# How far a crosslinking resist can reflow before it gels

A ripple on a resist film levels by viscous flow, driven by surface tension. If the same bake crosslinks the film, the viscosity rises while the ripple decays, and it diverges at the gel point. The problems below find how much of the ripple is left at that moment. Each solution follows its problem directly, so cover it until you have made your prediction.

**Conventions.** The film lies on a flat, rigid substrate at $z=0$ and its free surface is at $z=h(x,t)$. The mean thickness is $h_0$, the surface tension $\gamma$, the shear viscosity $\eta$. The ripple has amplitude $A$ (half its peak-to-valley height), wavelength $\lambda$ and wavenumber $k=2\pi/\lambda$. Time $t$ starts when the film reaches its bake temperature, which then stays constant.

## Problem 1: The flow under a curved surface

The film is a Newtonian liquid that sticks to the substrate and has no shear stress at its free surface. Slopes are small, $kh_0\ll1$, and inertia, gravity and long-range surface forces are left out. Find the volume flux $Q$ per unit width and the equation of motion of $h$.

> **Predict:** if the film is made twice as thick at the same pressure gradient, does the flux double, or does it grow more strongly?

### Solution

In a thin layer the pressure $P$ does not vary with $z$, and the force balance along $x$ is

$$\eta\,\frac{\partial^2u}{\partial z^2}=\frac{\partial P}{\partial x}.$$

The conditions $u=0$ at $z=0$ and $\partial u/\partial z=0$ at $z=h$ give

$$u=\frac{1}{\eta}\frac{\partial P}{\partial x}\left(\frac{z^2}{2}-hz\right).$$

Integration over the thickness gives

$$Q=\int_0^h u\,dz=-\frac{h^3}{3\eta}\frac{\partial P}{\partial x}.$$

The flux grows as the cube of the thickness, so doubling $h$ multiplies it by 8.

For small slopes the capillary pressure, measured from the ambient pressure, is $P=-\gamma\,\partial^2h/\partial x^2$. It is positive under a crest, where the second derivative is negative. Conservation of volume, $\partial h/\partial t=-\partial Q/\partial x$, then yields

$$\frac{\partial h}{\partial t}=-\frac{\partial}{\partial x}\left(\frac{\gamma h^3}{3\eta}\frac{\partial^3h}{\partial x^3}\right).$$

## Problem 2: The decay rate of one ripple

Insert $h=h_0+A(t)\cos kx$ with $A\ll h_0$ and keep terms of first order in $A$. Then let the viscosity depend on time, while it stays uniform throughout the film.

> **Predict:** by what factor does the decay rate change when the wavelength is halved?

### Solution

The third derivative of $\cos kx$ is $k^3\sin kx$. It already carries one factor $A$, so $h^3$ in front of it may be replaced by $h_0^3$:

$$Q=\frac{\gamma h_0^3k^3}{3\eta}\,A\sin kx.$$

Taking $-\partial Q/\partial x$ and comparing the coefficients of $\cos kx$ gives

$$\frac{dA}{dt}=-G\,A,\qquad G=\frac{\gamma h_0^3k^4}{3\eta}.$$

Halving the wavelength doubles $k$ and multiplies $G$ by 16.

The force balance contains no time derivative. If the film responds at each instant as a Newtonian liquid with its current viscosity, the same equation therefore holds with $\eta(t)$. Let $\eta_0$ be the viscosity at $t=0$ and $G_0$ the decay rate there. With $\gamma$ and $h_0$ constant,

$$G(t)=G_0\,\frac{\eta_0}{\eta(t)},\qquad \ln\frac{A(t)}{A_0}=-G_0\int_0^t\frac{\eta_0}{\eta(t')}\,dt'.$$

The integral is the time for which a film of constant viscosity $\eta_0$ would have to flow to level equally far. Call it the **effective flow time**.

## Problem 3: The conversion at which the network appears

Now turn to the chemistry. Each hydroxystyrene chain carries $f$ phenol sites and each glycoluril crosslinker carries $g$ reactive arms. The film holds $\rho$ arms per phenol site. A fraction $p$ of the arms has reacted, each with one phenol site. All sites of a kind react independently and with equal probability, and finite clusters contain no closed loops. Find the conversion $p_c$ at the gel point.

> **Predict:** must most of the arms react before the film gels, if each chain has many sites?

### Solution

One reacted arm uses one phenol site, so the reacted fraction of phenol sites is $\rho p$.

Follow the bonds outward through a cluster. A chain that is entered through one bond has $f-1$ other sites, and on average $(f-1)\rho p$ of them lead on to a crosslinker. A crosslinker entered through one bond has $g-1$ other arms, and on average $(g-1)p$ of them lead on to a chain. From one generation of chains to the next, the mean number is thus multiplied by

$$\mu=\rho\,(f-1)(g-1)\,p^2.$$

The mean cluster size contains the sum $1+\mu+\mu^2+\dots=1/(1-\mu)$. It is finite for $\mu<1$ and diverges as $\mu\to1$. The gel point is therefore

$$p_c=\frac{1}{\sqrt{\rho\,(f-1)(g-1)}}.$$

Take a model resist with the assumed values $f=$ 40, $g=$ 4 and $\rho=$ 0.2. It gels at $p_c=$ 0.207, so fewer than half of the arms have reacted. The many sites per chain make up for the low conversion.

## Problem 4: From conversion to a viscosity in time

Up to the gel point the conversion rises linearly, $p=vt$, with a constant rate $v$. The viscosity follows the power law

$$\eta=\eta_0\left(1-\frac{p}{p_c}\right)^{-s},\qquad s>0.$$

Write $\eta$ as a function of time and find the decay rate of the ripple.

> **Predict:** the viscosity becomes infinite at the gel point. Does the decay rate jump to zero there, or does it approach zero smoothly?

### Solution

The gel point is reached at $t_g=p_c/v$, so that $p/p_c=t/t_g$. Hence

$$\eta(t)=\eta_0\left(1-\frac{t}{t_g}\right)^{-s},\qquad G(t)=G_0\left(1-\frac{t}{t_g}\right)^{s},\qquad 0\le t<t_g.$$

As $t\to t_g$ the viscosity diverges and $G$ goes continuously to zero. The divergence sits in the denominator of the decay rate, so it ends the flow without a jump.

## Problem 5: The ripple left at gelation

Find $A(t)$ up to the gel point, and its limit there.

> **Predict:** the ripple has a finite time $t_g$ in which to flow, and its decay rate falls throughout. Is the effective flow time longer or shorter than $t_g$? If $s=1$, what fraction of $t_g$ do you expect?

### Solution

Put $y=t/t_g$. The effective flow time up to $t$ is

$$t_g\int_0^{y}(1-y')^s\,dy'=\frac{t_g}{s+1}\left[1-(1-y)^{s+1}\right].$$

With the result of Problem 2,

$$\frac{A(t)}{A_0}=\exp\left\{-\frac{G_0t_g}{s+1}\left[1-\left(1-\frac{t}{t_g}\right)^{s+1}\right]\right\}.$$

At $t=0$ the bracket is zero and the ratio is 1. As $t\to t_g$ the bracket tends to 1, which gives the central result:

$$\boxed{\frac{A(t_g)}{A_0}=\exp\left(-\frac{G_0t_g}{s+1}\right)}$$

The amplitude is multiplied by this factor. The fraction removed is 1 minus the factor.

The effective flow time is $t_g/(s+1)$, which is shorter than $t_g$. For $s=1$ the decay rate falls along a straight line to zero, and the area under it is that of a triangle, so the effective time is $t_g/2$. A larger $s$ at the same $G_0$ and $t_g$ makes the viscosity rise more steeply and leaves more of the ripple.

Two consequences follow from the exponent:

- Doubling $t_g$ at fixed $G_0$ and $s$ squares the factor. A remaining fraction of 1/2 becomes 1/4.
- The factor is greater than zero for every finite $G_0t_g$, so gelation leaves some of the ripple in place.

## Problem 6: Why a longer bake does not help

The bake continues beyond $t_g$. The bonds of the network are permanent. Show that the factor of Problem 5 marks the greatest viscous levelling that any bake time can give. Then find the time at which a fraction $q$ of the final exponent has been reached.

> **Predict:** is half of the final exponent reached before $t_g/2$, at $t_g/2$, or after it?

### Solution

Steady flow would stretch the strands of a permanent network without bound, which a finite capillary stress cannot do. The steady viscosity of the gel is therefore infinite, and its viscous decay rate is zero:

$$G(t)=0\qquad\text{for }t\ge t_g.$$

An elastic change of shape of the gel is a different process and is not part of this model. The viscous contribution to $\ln(A/A_0)$ after $t_g$ is the integral of zero. Before $t_g$ the rate $G$ is positive, so $A$ falls. After $t_g$ it stays at its value. The lowest amplitude is thus the one reached at gelation, and a longer bake leaves it unchanged.

For the second part, set the bracket of Problem 5 equal to $q$:

$$t_q=t_g\left[1-(1-q)^{1/(s+1)}\right].$$

For $q=1/2$ the term $(1/2)^{1/(s+1)}$ is greater than $1/2$ for every $s>0$, so half of the exponent is reached before $t_g/2$. With an assumed exponent $s=$ 1.5, nine tenths of it is reached at 0.602 $t_g$. The levelling is concentrated in the early part of the cure.

## Problem 7: A hydroxystyrene resist with a fast cure

A film of the model resist from Problem 3, hydroxystyrene polymer with glycoluril crosslinker and acid, has a thickness of 60 nm. Its surface carries a ripple of wavelength 2000 nm and amplitude 5 nm. It is baked for 60 s. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| surface tension $\gamma$ | 0.03 N/m |
| initial viscosity $\eta_0$ | 1000 Pa s |
| viscosity exponent $s$ | 1.5 |
| conversion rate $v$ | 0.05 per second |

(a) Find the amplitude after the bake. (b) Find the conversion rate at which the ripple would be reduced to 0.1 of its initial amplitude.

> **Predict:** the bake is many times longer than the gel time you are about to find. Which of the two times sets the answer to (a)?

### Solution to (a)

First check the premises of the flow model: $kh_0=$ 0.188 and $A_0/h_0=$ 0.0833, both below 1/5. The model treats them as small.

The initial decay rate is

$$G_0=\frac{\gamma h_0^3k^4}{3\eta_0},$$

which gives 0.210 per second, or an initial decay time $1/G_0$ of 4.75 s. The gel time $t_g=p_c/v$ is 4.13 s. The cure is fast in a definite sense: the film gels before one initial decay time has passed.

The exponent $G_0t_g/(s+1)$ is 0.348, and the remaining fraction is

$$\frac{A(t_g)}{A_0}=\exp\left(-\frac{G_0t_g}{s+1}\right),$$

that is, 0.706. The amplitude falls from 5 nm to 3.53 nm and stays there. The gel time sets the answer. The remaining 55.9 s of the bake add no viscous levelling.

The course of the cure shows how the flow dies out:

| $t/t_g$ | $\eta/\eta_0$ | $A/A_0$ |
|---|---|---|
| 0 | 1 | 1 |
| 1/4 | 1.54 | 0.837 |
| 1/2 | 2.83 | 0.751 |
| 3/4 | 8 | 0.714 |
| 1 | diverges | 0.706 |

For comparison, let the viscosity stay at $\eta_0$. After the same time $t_g$ the remaining fraction would be $\exp(-G_0t_g)=$ 0.419. The rise in viscosity before gelation thus costs levelling too, in addition to the stop at the gel point.

The ripple on the curing film flattens out towards the gel time and then keeps its amplitude, while at constant viscosity it continues to decay. The two curves show $A/A_0$ against time for $h_0=$ 60 nm, $\lambda=$ 2000 nm, $\gamma=$ 0.03 N/m and $\eta_0=$ 1000 Pa s; the curing film has $s=$ 1.5, $v=$ 0.05 per second and the gel point $p_c=$ 0.207.

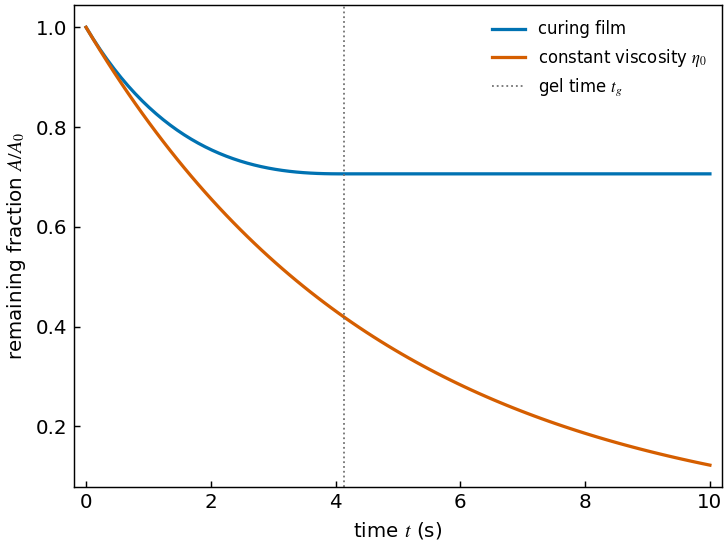

> **Predict for (b):** must the cure be made faster or slower?

### Solution to (b)

Let $\delta$ be the wanted fraction. Setting the boxed factor equal to $\delta$ and solving for the gel time gives

$$t_g^{*}=\frac{(s+1)\ln(1/\delta)}{G_0},\qquad v^{*}=\frac{p_c}{t_g^{*}}=\frac{p_cG_0}{(s+1)\ln(1/\delta)}.$$

The gel time must rise to 27.4 s and the conversion rate must fall to 0.00756 per second. The cure has to be slower by a factor of 6.62. The new gel time is still shorter than the bake, so the film gels before the bake ends.

> **Last prediction:** suppose a hotter bake raises the conversion rate and lowers the initial viscosity by the same factor. Does the ripple end up lower?

Write the exponent in terms of the original quantities:

$$\frac{G_0t_g}{s+1}=\frac{\gamma h_0^3k^4\,p_c}{3(s+1)\,\eta_0v}.$$

Viscosity and conversion rate enter through the product $\eta_0v$. If $v$ rises by the factor by which $\eta_0$ falls, with the other quantities fixed, the product is unchanged and the same ripple remains. The hotter film flows faster, but it gels sooner in the same proportion. To leave a lower ripple, a change of bake temperature must lower $\eta_0v$.